# How a turning molecule changes the energies of its nucleus

The chlorine-35 nucleus is not a perfect sphere. In an HCl molecule, its energy therefore depends slightly on how its spin points in the uneven electric field around it. The figure shows these energies, calculated for a rigid molecule with the proton's spin and weaker magnetic effects left out.

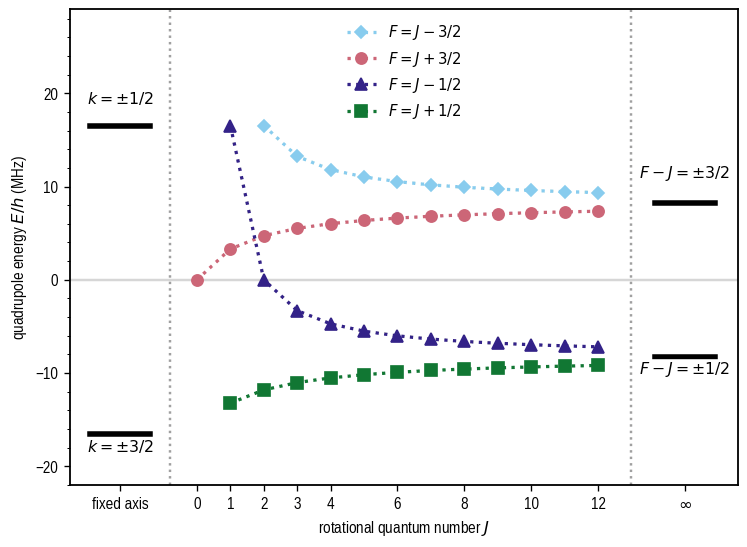

**Hold the molecule still.** Start at the far left, with an imaginary HCl whose bond cannot turn. The chlorine spin is 3/2, and its part along the bond, $k$, can be ±1/2 or ±3/2. Reversing the spin leaves the shape of the nucleus unchanged, so four states give only two levels, about 33 MHz apart.

**Spin it fast.** Now jump to the far right. The bond sweeps round in a plane, and the steady direction is the rotation axis, at right angles to the bond. The part of the field's unevenness that matters here adds up to zero over three perpendicular directions. If it is $q$ along the bond, it must be $-q/2$ along each direction across it. That predicts half the spacing, with the order turned upside down. Compare the black bars on the two sides, and check which label is on top: 3/2 or 1/2.

**Slow it down.** Between the dotted vertical lines, $J$ counts the amount of rotation, and $F$ is the total once the nuclear spin is added. Each bar on the right is now approached by two sets of markers, one from above and one from below. For the upper bar, light blue has the nuclear spin largely against the rotation, salmon along it. At $J=2$ these two are about 12 MHz apart; by $J=12$ only about 2 MHz remains. The faster the rotation, the less it matters which way round the spin points.

**Stop the rotation.** At $J=0$ there is a single marker. This is not the held molecule on the left: without rotation, a free quantum molecule has its bond pointing in all directions equally. The unevenness averages away, and so does the energy.

**Find the held molecule again.** Lay a ruler along the upper bar at the far left and follow it across. Two markers lie at exactly that height, although their molecules are rotating. Read off each one's $J$, use the legend, and both give $F=1/2$.

The reason is simple. A linear molecule's rotation has no part along its own bond, so whatever part of the total lies along the bond must come from the nucleus. A total of 1/2 has no room for a part of 3/2. The nucleus is left with $k=\pm1/2$, wherever the bond points, and so has the full energy of the upper bar. In these two states, turning the molecule averages nothing away.